Dear colleague,

When a bismuth atom leaves the interior of a copper crystal for an interface, the elastic energy stored around it can be released. I derive that energy for a sphere in an elastic matrix, show how it bounds the size contribution to segregation, and evaluate the bound for a model of Bi in Cu.

## Premises and conventions

1. The solute B is an elastic sphere with bulk modulus $K_B>0$ and stress-free radius $r_B$. The site left by one host atom A is a spherical hole with stress-free radius $r_A$. The misfit is
$$\varepsilon=\frac{r_B-r_A}{r_A},\qquad |\varepsilon|\ll 1 .$$
2. The matrix is linear elastic, infinite and free of stress before B is inserted. At first it is isotropic, with shear modulus $G_A>0$. The cubic crystal follows later.
3. Sphere and matrix are joined at their common surface, and the displacement vanishes far away.
4. A host atom on any site, in the bulk or at the interface, causes no elastic energy.
5. Energies are kept to order $\varepsilon^2$, so strains are needed to order $\varepsilon$.

Tensile stress is positive, $\rho$ is the distance from the sphere's centre, and $u(\rho)$ is the outward radial displacement.

## Closing the gap

Let the hole expand to $r_A(1+a)$ and the sphere shrink to $r_B(1-b)$. The two surfaces coincide if
$$1+a=(1+\varepsilon)(1-b).$$
Both $a$ and $b$ are of order $\varepsilon$. Dropping the second-order product $\varepsilon b$ gives
$$a+b=\varepsilon .$$
For an undersized solute all three quantities are negative, and the same equations hold.

## The displacement fields

For a radial displacement in an isotropic solid, equilibrium without body forces reads
$$\frac{d}{d\rho}\left[\frac{1}{\rho^2}\frac{d(\rho^2u)}{d\rho}\right]=0 .$$
The bracket is the volume strain, which is therefore constant. Integrating once more gives $u=A\rho+C/\rho^2$.

Inside the sphere, $u$ must stay finite at $\rho=0$, so $C=0$ and $u=-b\rho$. Every direction is strained by $-b$, the volume strain is $-3b$, and the radial stress is
$$\sigma_{\rho\rho}^{B}=-3K_Bb .$$

In the matrix, $u$ must vanish at infinity, so $A=0$. The condition $u(r_A)=ar_A$ then gives
$$u=\frac{a\,r_A^3}{\rho^2}.$$
With $q=a\,r_A^3/\rho^3$, the radial strain is $du/d\rho=-2q$ and each of the two tangential strains is $u/\rho=q$. Their sum is zero: the matrix is sheared without a change of volume. This is why its bulk modulus drops out. The radial stress is $2G_A$ times the radial strain, which at the hole surface gives
$$\sigma_{\rho\rho}^{A}(r_A)=-4G_Aa .$$

The radial stress must be continuous across the joint, so $3K_Bb=4G_Aa$. Together with $a+b=\varepsilon$ this yields
$$a=\frac{3K_B}{3K_B+4G_A}\,\varepsilon,\qquad b=\frac{4G_A}{3K_B+4G_A}\,\varepsilon .$$

## The stored energy

The sphere has energy density $\tfrac12K_B(3b)^2$ and, to leading order, volume $\tfrac43\pi r_A^3$. Hence
$$E_B=6\pi K_Br_A^3b^2 .$$

In the matrix the volume strain is zero, so the energy density is $G_A$ times the sum of the squared principal strains:
$$G_A\left[(-2q)^2+q^2+q^2\right]=6G_Aq^2 .$$
Integration over the matrix gives
$$E_A=\int_{r_A}^{\infty}6G_A\frac{a^2r_A^6}{\rho^6}\,4\pi\rho^2\,d\rho=8\pi G_Ar_A^3a^2 .$$

Now insert $a$ and $b$:
$$E_A+E_B=\pi r_A^3\varepsilon^2\,\frac{72\,G_AK_B^2+96\,K_BG_A^2}{(3K_B+4G_A)^2}.$$
The numerator equals $24K_BG_A(3K_B+4G_A)$, so one factor cancels:
$$\boxed{E_{\rm el}=\frac{24\pi K_BG_A\,r_A^3\,\varepsilon^2}{3K_B+4G_A}}$$

Two limits check the coefficient. A rigid sphere, $K_B\to\infty$, has $a=\varepsilon$ and leaves $8\pi G_Ar_A^3\varepsilon^2$, which is the matrix energy alone. A rigid matrix, $G_A\to\infty$, has $b=\varepsilon$ and leaves $6\pi K_Br_A^3\varepsilon^2$, which is the sphere energy alone.

## From stored energy to segregation

Consider an exchange: B moves from a bulk site far from the interface to an interface site, and the host atom from there takes its place in the bulk. By premise 4 the host atom contributes nothing before or after. The elastic part of the segregation energy is therefore
$$\Delta E_{\rm size}=E_{\rm int}-E_{\rm el},$$
where $E_{\rm int}$ is the elastic energy with B at the interface. A negative value favours segregation.

Elastic energy measured from the stress-free state of all parts cannot be negative, so $E_{\rm int}\ge0$ and
$$\Delta E_{\rm size}\ge -E_{\rm el}.$$
Equality requires $E_{\rm int}=0$, which means complete relaxation at the interface. Thus $-E_{\rm el}$ is a lower bound on the size contribution, and its magnitude is the largest elastic gain that the model allows.

For a free surface there is also an upper bound. Let the matrix keep its bulk moduli up to the surface, and let the sphere remain whole. Start from the infinite-matrix solution and remove the material beyond the surface, while holding the displacements of the rest. The energy that remains is at most $E_{\rm el}$, because the removed part held a non-negative energy. The remaining body is then free to relax. By the principle of minimum potential energy, relaxation cannot raise its energy. Therefore $E_{\rm int}\le E_{\rm el}$, and
$$-E_{\rm el}\le\Delta E_{\rm size}\le0\qquad\text{(free surface)}.$$

Since $E_{\rm el}$ contains $\varepsilon^2$, reversing the sign of the misfit at fixed $r_A$, $K_B$ and $G_A$ leaves these bounds unchanged. At a free surface the size term therefore does not oppose segregation of either an oversized or an undersized solute.

## Which shear modulus for a copper crystal?

Copper is cubic and has three elastic constants, whereas the formula asks for one shear modulus. The bound itself selects a suitable average.

Let the matrix be a single cubic crystal, and use the radial field found above as a trial field. With $n_i$ the components of the unit vector from the centre along the cube axes, its strains are
$$e_{ij}=q(\delta_{ij}-3n_in_j).$$
The cubic energy density, written with tensor shear strains, is
$$w=\tfrac12C_{11}\sum_ie_{ii}^2+C_{12}\sum_{i<j}e_{ii}e_{jj}+2C_{44}\sum_{i<j}e_{ij}^2 .$$

Averages over all directions follow from $\langle n_i^2\rangle=\tfrac13$, $\langle n_i^4\rangle=\tfrac15$ and, for $i\ne j$, $\langle n_i^2n_j^2\rangle=\tfrac1{15}$:

- The first sum averages to $3q^2\left(1-2+\tfrac95\right)=\tfrac{12}{5}q^2$.
- The second averages to $-\tfrac65q^2$, because the trace of $e_{ij}$ vanishes and the sum of products is minus half the sum of squares.
- The third averages to $9q^2\cdot\tfrac{3}{15}=\tfrac95q^2$.

Hence
$$\langle w\rangle=\tfrac65q^2\left(C_{11}-C_{12}+3C_{44}\right)=6G_Vq^2,\qquad G_V=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$
This is the isotropic energy density with $G_A$ replaced by the Voigt average $G_V$. The total energy of the trial field, with $b=\varepsilon-a$, is
$$U(a)=8\pi G_Vr_A^3a^2+6\pi K_Br_A^3(\varepsilon-a)^2 .$$
Setting $dU/da=0$ gives $4G_Va=3K_B(\varepsilon-a)$, the earlier stress balance with $G_V$ in place of $G_A$. The second derivative is positive, so this is the minimum, and its value is $E_{\rm el}(G_V)$.

The true equilibrium field minimises the energy among all fields that close the joint and vanish far away, provided that the stiffness is positive definite. The trial field is one of them. So the true energy $E_{\rm cub}$ in the cubic matrix satisfies $E_{\rm cub}\le E_{\rm el}(G_V)$. The segregation argument, now applied to $E_{\rm cub}$, gives
$$\Delta E_{\rm size}\ge-E_{\rm cub}\ge-E_{\rm el}(G_V).$$
The boxed formula with $G_A=G_V$ thus remains a valid bound for the cubic crystal at order $\varepsilon^2$.

## Numbers for a model of Bi in Cu

For copper at room temperature I take the compiled values listed by D. N. Blaschke: $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa. They satisfy the conditions for a positive definite cubic stiffness: $C_{11}>C_{12}$, $C_{44}>0$ and $C_{11}+2C_{12}>0$. The Voigt average is $G_V$ = 54.8 GPa.

The other inputs are assumed parameters of the model: a hole radius $r_A$ = 0.14 nm, a solute radius $r_B$ = 0.17 nm and a solute bulk modulus $K_B$ = 30 GPa. They give

| Quantity | Value |
|---|---|
| misfit $\varepsilon$ | 0.214 |
| expansion of the hole, $a$ | 0.0623 |
| contraction of the sphere, $b$ | 0.152 |
| share of the energy in the sphere | 70.9 % |
| stored energy $E_{\rm el}$ | 0.315 eV |

The share in the sphere is $E_B/E_{\rm el}=4G_V/(3K_B+4G_V)$. More than half of the energy sits in the solute, because here $4G_V$ exceeds $3K_B$.

The size contribution in this model is therefore bounded by
$$\Delta E_{\rm size}\ge-E_{\rm el},$$
with $-E_{\rm el}$ = −0.315 eV per solute atom.

This number is the $\varepsilon^2$ term evaluated with $r_A^3$. Writing $r_B^3$ instead multiplies it by $(1+\varepsilon)^3$, which changes the formula only beyond order $\varepsilon^2$. For the assumed radii that factor is 1.79, and the energy would read 0.565 eV. The difference between the two values shows how strongly the choice of radius enters at this misfit, so the bound is to be read as a leading-order result of the model.

How does the effect of choosing $r_A^3$ or $r_B^3$ change with the size of the solute? The plot shows the stored energy in both forms against $r_B$, with $r_A$ = 0.14 nm, $K_B$ = 30 GPa and $G_V$ = 54.8 GPa held fixed. Both curves vanish at $r_B=r_A$ and stay close together near it; farther away they separate, with the $r_B^3$ form lower for an undersized solute and higher for an oversized one.

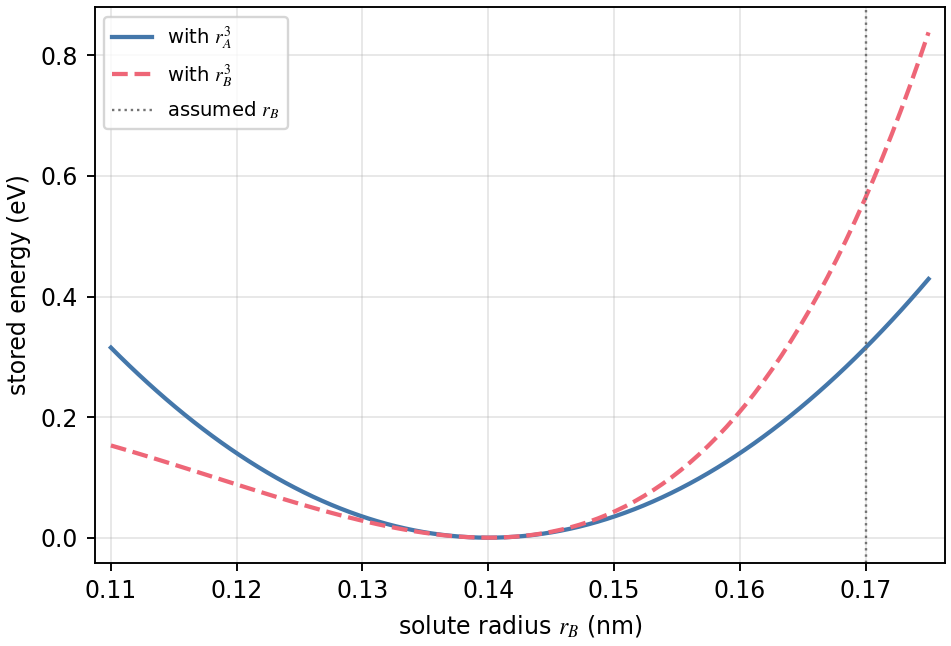

